# Solution key: first-order error of a calculated eutectic temperature

**Conventions.** A binary alloy A–B at fixed pressure has a liquid L and two solid solutions, $\alpha$ (rich in A) and $\beta$ (rich in B). The mole fraction of B is $x$. Each phase $i$ has a molar Gibbs energy $G_i(x,T)$, twice continuously differentiable, with $G_i''>0$ at its equilibrium composition; a prime means $\partial/\partial x$ at fixed $T$. The molar entropy is $S_i=-\partial G_i/\partial T$. At the eutectic temperature $T_E$ the compositions are $x_\alpha<x_E<x_\beta$, and $x_L=x_E$. An error $\delta G_i$ is the Gibbs energy used minus the reference one, and $\delta T_E$ is the resulting eutectic temperature minus the reference one, to first order.

## Problem 1: Equilibrium and lever rule

State the eutectic conditions through the chemical potentials $\mu_A,\mu_B$. Show that the liquid has the same Gibbs energy as the solid mixture of equal overall composition.

**Solution.** In each phase

$$\mu_A=G_i-x_iG_i',\qquad \mu_B=G_i+(1-x_i)G_i'.$$

At the eutectic all three phases share $\mu_A$ and $\mu_B$. Subtracting and recombining the two expressions gives

$$G_i'(x_i)=\mu_B-\mu_A,\qquad G_i(x_i)=(1-x_i)\mu_A+x_i\mu_B. \tag{1}$$

The three points therefore lie on one common tangent. The solid fractions follow from $f_\alpha+f_\beta=1$ and $f_\alpha x_\alpha+f_\beta x_\beta=x_E$:

$$f_\alpha=\frac{x_\beta-x_E}{x_\beta-x_\alpha},\qquad f_\beta=\frac{x_E-x_\alpha}{x_\beta-x_\alpha}. \tag{2}$$

Weighting the second part of (1) with these fractions gives

$$G_L(x_E)=f_\alpha G_\alpha(x_\alpha)+f_\beta G_\beta(x_\beta).$$

## Problem 2: One phase with a small error

Replace $G_i$ by $G_i+s\,\delta G_i$, where $s$ is a scale factor and $\delta G_i$ is twice continuously differentiable. Suppose that the equilibrium varies smoothly with $s$ near $s=0$; Problem 3 proves this. Relate the first-order changes $\delta\mu_A,\delta\mu_B,\delta T_E$ for one phase.

**Solution.** Differentiate the second part of (1) with respect to $s$ at $s=0$. The left side changes through the error, the temperature and the composition:

$$\delta G_i(x_i)-S_i\,\delta T_E+G_i'\,\delta x_i=(1-x_i)\,\delta\mu_A+x_i\,\delta\mu_B+(\mu_B-\mu_A)\,\delta x_i .$$

By the first part of (1), $G_i'=\mu_B-\mu_A$, so the terms in $\delta x_i$ cancel:

$$(1-x_i)\,\delta\mu_A+x_i\,\delta\mu_B+S_i\,\delta T_E=\delta G_i(x_i). \tag{3}$$

The error is evaluated at the unperturbed composition and temperature.

## Problem 3: The eutectic shift

Eliminate the chemical potentials from (3). Find the condition for a unique, smooth shift, and state what happens to the compositions.

**Solution.** Take (3) for the liquid and subtract $f_\alpha$ times (3) for $\alpha$ and $f_\beta$ times (3) for $\beta$. By (2), the coefficients of $\delta\mu_A$ and $\delta\mu_B$ vanish. With

$$\Delta S=S_L(x_E)-f_\alpha S_\alpha(x_\alpha)-f_\beta S_\beta(x_\beta)$$

the remainder is

$$\boxed{\;\delta T_E=\frac{\delta G_L(x_E)-f_\alpha\,\delta G_\alpha(x_\alpha)-f_\beta\,\delta G_\beta(x_\beta)}{\Delta S}\;} \tag{4}$$

for $\Delta S\neq0$. If $\Delta S>0$, a liquid Gibbs energy that is too high raises the calculated eutectic temperature, and solid Gibbs energies that are too high lower it.

*Uniqueness and smoothness.* Equations (3) are three linear equations for $\delta\mu_A,\delta\mu_B,\delta T_E$. The same row subtraction gives their determinant:

$$\begin{vmatrix}1-x_E&x_E&S_L\\1-x_\alpha&x_\alpha&S_\alpha\\1-x_\beta&x_\beta&S_\beta\end{vmatrix}=(x_\beta-x_\alpha)\,\Delta S .$$

It is nonzero when $\Delta S\ne0$. Differentiating the slope condition in (1) gives the composition shifts:

$$G_i''\,\delta x_i=\delta\mu_B-\delta\mu_A-(\delta G_i)'+\frac{\partial S_i}{\partial x}\,\delta T_E. \tag{5}$$

If all errors vanish, (3) gives zero for the three common unknowns, and (5) then gives $\delta x_i=0$ because $G_i''>0$. The linearised equilibrium equations are thus invertible, and the implicit function theorem supplies the smooth dependence used in Problem 2. The compositions may shift at first order, but these shifts do not enter (4).

## Problem 4: Reference terms and an error bound

(a) Add the same straight line $c_0+c_1x$ to all three Gibbs energies. Find $\delta T_E$.

(b) Let each of the three errors in (4) have magnitude at most $\varepsilon$. Bound $|\delta T_E|$.

**Solution.** (a) The numerator of (4) becomes

$$c_0(1-f_\alpha-f_\beta)+c_1(x_E-f_\alpha x_\alpha-f_\beta x_\beta)=0,$$

so $\delta T_E=0$. The choice of reference state for each pure component has no effect. An entropy term linear in $x$ and common to all phases cancels from $\Delta S$ in the same way.

(b) The fractions are positive and add to one, so the numerator has magnitude at most $\varepsilon+(f_\alpha+f_\beta)\varepsilon=2\varepsilon$:

$$|\delta T_E|\le\frac{2\varepsilon}{|\Delta S|}. \tag{6}$$

Equality holds when the liquid error is $+\varepsilon$ and both solid errors are $-\varepsilon$.

## Problem 5: Eutectic of a model Sn–Pb-type solder

In a model solder, A takes the role of Sn and B that of Pb. All its parameters are assumed, so the results belong to the model and not to the real alloy:

- melting temperatures $T_A=$ 500 K and $T_B=$ 600 K;
- constant melting entropies $S_A=$ 14 J/(mol K) and $S_B=$ 8 J/(mol K);
- constant energy $E_B=$ 5 kJ/mol of pure B in the $\alpha$ structure, relative to B in $\beta$;
- constant energy $E_A=$ 8 kJ/mol of pure A in the $\beta$ structure, relative to A in $\alpha$.

All three phases mix ideally. Find the eutectic and $\Delta S$.

**Solution.** Measure energies from pure A in $\alpha$ and pure B in $\beta$ at the same temperature, as Problem 4(a) permits. With $h(x)=-x\ln x-(1-x)\ln(1-x)$,

$$\begin{aligned}G_L&=(1-x)S_A(T_A-T)+xS_B(T_B-T)-RT\,h(x),\\ G_\alpha&=xE_B-RT\,h(x),\qquad G_\beta=(1-x)E_A-RT\,h(x).\end{aligned}$$

Each curve is convex, since $G_i''=RT/[x(1-x)]>0$, so a common tangent lies below all three curves except at the points of contact.

Set $p=e^{\mu_A/RT}$, $q=e^{\mu_B/RT}$, $a=e^{-E_A/RT}$ and $b=e^{-E_B/RT}$. Equal chemical potentials in the solids give

$$1-x_\alpha=p,\quad x_\alpha=bq,\quad 1-x_\beta=ap,\quad x_\beta=q .$$

Hence $p+bq=1$ and $ap+q=1$, with the solution

$$p=\frac{1-b}{1-ab},\qquad q=\frac{1-a}{1-ab}.$$

For the liquid, $1-x_E=p\,r_A$ and $x_E=q\,r_B$, where $r_j=e^{-S_j(T_j-T)/RT}$ for $j=A,B$. The two fractions must add to one:

$$F(T)=p\,r_A+q\,r_B-1=0. \tag{7}$$

The numerical root is $T_E=$ 377.49 K. The compositions are $x_\alpha=$ 0.1904, $x_E=$ 0.5313 and $x_\beta=$ 0.9367. The lever rule (2) gives $f_\alpha=$ 0.5433 and $f_\beta=$ 0.4567.

Differentiating the Gibbs energies with respect to $T$ gives

$$\Delta S=(1-x_E)S_A+x_ES_B+R\,[h(x_E)-f_\alpha h(x_\alpha)-f_\beta h(x_\beta)],$$

which is 13.46 J/(mol K). It is positive, so the signs stated after (4) apply.

## Problem 6: Error of the assessed eutectic temperature

The assessment of this model solder contains four assumed errors in its pure-component energies:

- liquid A: $\epsilon_1=$ 60 J/mol;
- liquid B: $\epsilon_2=$ 100 J/mol;
- B in $\alpha$: $\epsilon_3=$ 200 J/mol;
- A in $\beta$: $\epsilon_4=$ 300 J/mol.

Find the first-order error of $T_E$ and compare it with a full recalculation. Then find the $\varepsilon$ in (6) that limits the first-order error to 1 K.

**Solution.** The phase errors are

$$\delta G_L=(1-x)\epsilon_1+x\epsilon_2,\qquad \delta G_\alpha=x\epsilon_3,\qquad \delta G_\beta=(1-x)\epsilon_4 .$$

Equation (4) becomes

$$\delta T_E=\frac{(1-x_E)\epsilon_1+x_E\epsilon_2-f_\alpha x_\alpha\epsilon_3-f_\beta(1-x_\beta)\epsilon_4}{\Delta S}.$$

| Source | Weight in the numerator | Contribution to $\delta T_E$ (K) |
|---|---|---|
| liquid A | 0.4687 | 2.089 |
| liquid B | 0.5313 | 3.946 |
| B in $\alpha$ | -0.1035 | -1.537 |
| A in $\beta$ | -0.0289 | -0.644 |
| **Sum** | | **3.854** |

Per joule of error, each liquid term moves this eutectic more than either solid term does. The solid errors belong to the minority component of each solid, so their weights contain the factors $x_\alpha$ and $1-x_\beta$.

*Full recalculation.* Add $\epsilon_1$ to $S_A(T_A-T)$, $\epsilon_2$ to $S_B(T_B-T)$, $\epsilon_3$ to $E_B$ and $\epsilon_4$ to $E_A$, then solve (7) again. The new root is 381.37 K, a shift of 3.874 K. It differs from the first-order value by 0.020 K.

The lowest point of the liquidus, where its $\alpha$ and $\beta$ branches meet, moves up and slightly towards A when the four errors are included. The curves give the higher of the two temperatures at which liquid of composition $x$ is in equilibrium with $\alpha$ or with $\beta$, for the parameters of Problem 5 without and with the errors. The horizontal lines mark the two roots of (7), 377.49 K and 381.37 K.

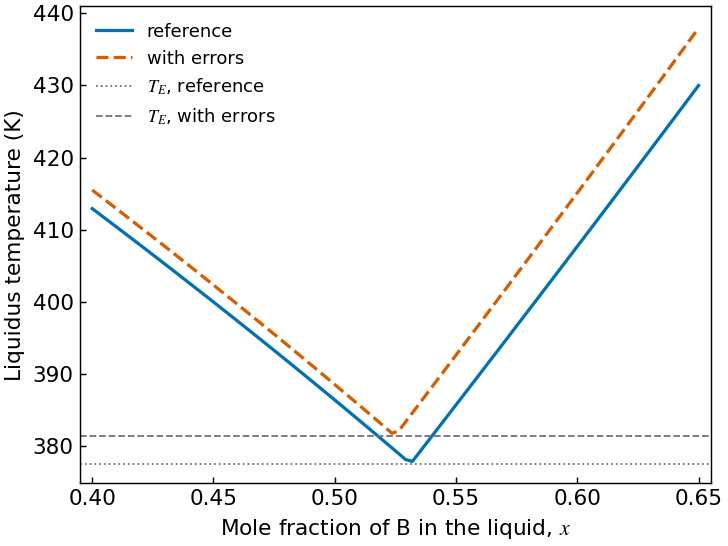

The compositions change as well:

| Composition | Reference | With errors |
|---|---|---|
| $x_\alpha$ | 0.1904 | 0.1824 |
| $x_E$ | 0.5313 | 0.5248 |
| $x_\beta$ | 0.9367 | 0.9403 |

*Check of the first-order term.* Multiply all four errors by $s$ and write (7) as $F(T,s)=0$. Implicit differentiation at $s=0$ gives

$$\frac{dT_E}{ds}=-\frac{\partial F/\partial s}{\partial F/\partial T},$$

which is 3.854 K, in agreement with (4). This derivative includes the motion of all three compositions, so it confirms their cancellation in the temperature shift.

*Tolerance.* Equation (6) gives $\varepsilon=\Delta S\,|\delta T_E|_{\max}/2=$ 6.73 J/mol. To first order, errors of at most this magnitude in all three phase Gibbs energies, taken at their eutectic compositions, keep the eutectic temperature within 1 K of the reference value.